# Predicting how long a bare void survives

A spherical void of radius 100 nm sits in a silicon-like model crystal in hydrogen at 1200 °C. Its wall is free of oxide. How does its dissolution time respond when one condition changes? At each **Predict** stop, decide on the sign and a rough size before reading on.

## Premises and symbols

- $R$ is the void radius, $R_0$ its starting value, $\gamma$ the isotropic surface energy and $\Omega$ the atomic volume.
- $D_V$ is the vacancy diffusivity. Concentrations are numbers per volume, and $C_{eq}$ is the equilibrium vacancy concentration beside a flat surface.
- Vacancies are dilute and are the sole carriers of volume. Each one that leaves the void removes a volume $\Omega$ from it.
- Exchange at the wall is fast, and diffusion around the void is quasi-steady.
- Gas pressure is equal inside the void and outside the crystal, so moving a vacancy from the void to the outer surface involves no net pressure work.
- Far from the void the concentration is held at $C_\infty$. The reference case has $C_\infty=C_{eq}$.

The model uses these assumed parameters: $\gamma$ = 1 J/m², $\Omega$ = 0.02 nm³, $D_V$ = 10⁻⁵ cm²/s and $C_{eq}$ = 10¹⁴ cm⁻³. All times below belong to this model.

## Build the reference result

**Predict.** Is the vacancy concentration at the curved wall above or below $C_{eq}$?

It is above. Adding a volume $dV$ to the void adds an area $dA=2\,dV/R$, so a vacancy that enters the void costs the surface energy $2\gamma\Omega/R$. Local equilibrium of dilute vacancies then gives

$$C(R)=C_{eq}\,e^{\lambda/R},\qquad \lambda=\frac{2\gamma\Omega}{kT}.$$

The capillary length $\lambda$ is 1.97 nm here, and $\lambda/R_0$ is 0.0197. For small $\lambda/R$, the wall surplus is $C(R)-C_{eq}\simeq C_{eq}\lambda/R$.

The quasi-steady profile around the void is

$$C(r)=C_\infty+[C(R)-C_\infty]\frac{R}{r}.$$

Its outward flux at the wall is $D_V[C(R)-C_\infty]/R$. Multiplication by the wall area $4\pi R^2$ gives the number of vacancies lost per unit time:

$$J=4\pi R D_V[C(R)-C_\infty].$$

**Predict.** With $C_\infty=C_{eq}$, does a smaller void lose vacancies faster, more slowly or at the same rate?

At the same rate. The surplus grows as $1/R$ while the factor in front shrinks as $R$, so

$$J=4\pi D_V C_{eq}\lambda .$$

The void starts with $4\pi R_0^3/(3\Omega)$ vacancies. Division by the constant loss rate gives the dissolution time:

$$\boxed{t_0=\frac{R_0^3}{3\lambda\Omega D_VC_{eq}}=\frac{kT\,R_0^3}{6\gamma\Omega^2D_VC_{eq}}}$$

For the reference void, $t_0$ is 23.5 hours. The volume falls linearly in time, so

$$R(t)=R_0\left(1-\frac{t}{t_0}\right)^{1/3}.$$

After half of $t_0$ the radius is still 79.4 nm.

## Change 1: a larger void

Raise the starting radius from 100 nm to 120 nm and keep everything else.

**Predict.** Does the time grow in proportion to the radius, the area or the volume?

**Reasoning.** The loss rate does not depend on the radius. The larger void has more vacancies to lose, in proportion to its volume, so the time grows as the cube of the radius.

**Calculation.**

$$\frac{t}{t_0}=\left(\frac{R_1}{R_0}\right)^3$$

The ratio is 1.73. A radius increase of 20 percent therefore lengthens the time by 72.8 percent.

## Change 2: a lower surface energy

Return to the original radius. Lower the surface energy from 1 J/m² to an assumed 0.8 J/m², with the other parameters fixed.

**Predict.** Does a less costly surface shorten or prolong the life of the void?

**Reasoning.** Surface energy drives the dissolution. Lowering it reduces the wall surplus and with it the loss rate, while the number of vacancies to remove stays the same. The void lives longer.

**Calculation.** Since $t_0\propto1/\gamma$, the ratio is $\gamma/\gamma_1$, or 1.25. The surface energy falls by 20 percent and the time rises by 25 percent. The two percentages differ because the response is a reciprocal.

## Change 3: a hotter furnace

Raise the temperature from 1200 °C to 1250 °C. Let the product $D_VC_{eq}$ vary as $e^{-Q/kT}$ with an assumed activation energy $Q$ of 4 eV. Keep $\gamma$ and $\Omega$ fixed.

**Predict.** The formula has $kT$ in its numerator. Does heating therefore prolong the dissolution?

**Reasoning.** Two effects compete. Heating shortens $\lambda$, which weakens the relative surplus at the wall and prolongs the dissolution. Heating also raises $D_VC_{eq}$, which shortens it. To compare them, take the logarithmic slope of $t_0\propto T e^{Q/kT}$:

$$\frac{d\ln t_0}{d\ln T}=1-\frac{Q}{kT}.$$

The sign is negative whenever $Q>kT$. At the starting temperature $Q/kT$ is 31.5, so transport wins and the time falls.

**Predict.** Can you find the size by multiplying this slope by the fractional temperature change?

That product is −1.04. It lies below $-1$ and would make the new time negative. The temperature step is too large for a linear estimate, so use the full ratio.

**Calculation.** With absolute temperatures $T_0$ and $T_1$,

$$\frac{t}{t_0}=\frac{T_1}{T_0}\exp\left[\frac{Q}{k}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

The first factor alone is 1.03. The complete ratio is 0.368, and the new dissolution time is 8.65 hours.

## Change 4: a different far concentration

Return to 1200 °C. Now set $C_\infty=(1+s)C_{eq}$ and leave $C_{eq}$ itself unchanged. First take $s$ = 0.01, a rise of 1 percent.

**Predict.** Will the time change by about the same percentage?

**Reasoning.** The loss rate depends on a difference between two nearly equal concentrations. In the small-curvature law, the wall stands 1.97 percent above $C_{eq}$ at the start. The far rise must be compared with this surplus. Their ratio is

$$u=\frac{sR_0}{\lambda},$$

which is 0.508. The initial loss rate is therefore multiplied by $1-u$. As the void shrinks, its wall surplus grows and the far rise matters less. The time ratio must lie between 1 and $1/(1-u)$, which is 2.03.

**Calculation.** The radius now obeys

$$\frac{dR}{dt}=-\frac{\Omega D_VC_{eq}}{R}\left(\frac{\lambda}{R}-s\right).$$

Put $x=R/R_0$ and integrate from 0 to 1. For $u<1$ and $u\ne0$,

$$\frac{t}{t_0}=3\int_0^1\frac{x^2\,dx}{1-ux}
=-\frac{3}{u^3}\left[\ln(1-u)+u+\frac{u^2}{2}\right].$$

The result is 1.65. A far rise of 1 percent prolongs the dissolution by 65.4 percent.

**Predict.** If the far concentration falls by the same amount instead, is the gain in speed a mirror image?

**Reasoning.** The sign reverses, but the size differs. Expansion of the integral gives

$$\frac{t}{t_0}=3\sum_{n=0}^{\infty}\frac{u^n}{n+3},\qquad |u|<1.$$

The even terms keep their positive sign when $u$ changes sign. They add to the delay in one case and offset part of the saving in the other.

**Calculation.** Replacing $u$ by $-u$ gives a ratio of 0.728, a saving of 27.2 percent.

**Predict.** What happens if the far concentration is 3 percent above equilibrium?

**Reasoning.** This rise exceeds the initial wall surplus. Vacancies flow towards the void, and it grows. The boundary between shrinkage and growth is the radius $R_c=\lambda/s$, here 65.6 nm. A void that starts above $R_c$ grows while $s$ is held.

**Calculation.** The initial growth rate is 0.744 nm per hour. No dissolution time exists for this case.

The dissolution time climbs ever more steeply as the far excess $s$ approaches the initial wall surplus $\lambda/R_0$, whereas lowering the far concentration shortens it only gradually. The curve shows $t/t_0$ in the small-curvature law for a starting radius of 100 nm at 1200 °C, with $C_{eq}$ and the other parameters fixed. The vertical lines mark the fall and the rise of 1 percent compared above.

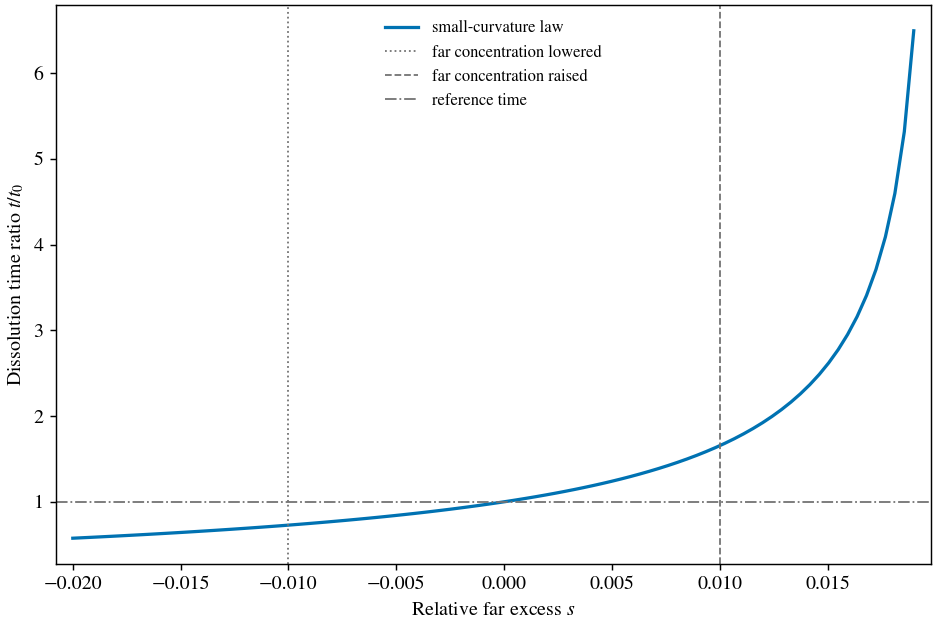

## Change 5: raise both concentrations together

Now raise $C_{eq}$ by 1 percent and let $C_\infty$ follow it, with $D_V$ fixed.

**Predict.** Is this the same as raising the far concentration alone?

**Reasoning.** The sign is opposite. The wall and far values keep their ratio, so their difference grows in proportion to $C_{eq}$. More vacancies leave per unit time.

**Calculation.** The time ratio is $1/(1+s)$, or 0.990. The time falls by 0.990 percent.

## Check the end of the dissolution

The small-curvature step fails when $R$ is no longer large compared with $\lambda$.

**Predict.** Does restoring the exponential lengthen or shorten the reference time?

It shortens it. Since $e^y-1>y$ for $y>0$, the full wall surplus exceeds the linear one at every radius. With the continuum law extended to $R=0$, the full time is

$$t_{full}=\frac{1}{\Omega D_VC_{eq}}\int_0^{R_0}\frac{R\,dR}{e^{\lambda/R}-1}.$$

To bound the correction, use

$$\frac1{e^y-1}=\frac12\coth\frac y2-\frac12>\frac1y-\frac12,$$

where the inequality follows from $\tanh(y/2)<y/2$. Setting $y=\lambda/R$ and integrating gives

$$1-\frac{3\lambda}{4R_0}<\frac{t_{full}}{t_0}<1.$$

Numerical integration gives a ratio of 0.9853, so the correction for the reference void is 1.47 percent. When the radius has fallen to $\lambda$, the fraction of $t_0$ still to run in the linear law is $(\lambda/R_0)^3$, or 7.61 × 10⁻⁶.

## Compare your predictions

Each row changes the reference case alone. The ratios use the small-curvature law.

| Change | Sign of time change | $t/t_0$ |
|---|---:|---:|
| Radius raised to 120 nm | + | 1.73 |
| Surface energy lowered to 0.8 J/m² | + | 1.25 |
| Temperature raised to 1250 °C | − | 0.368 |
| Far concentration raised by 1 percent | + | 1.65 |
| Far concentration lowered by 1 percent | − | 0.728 |
| Far concentration raised by 3 percent | void grows | none |
| $C_{eq}$ and $C_\infty$ raised by 1 percent | − | 0.990 |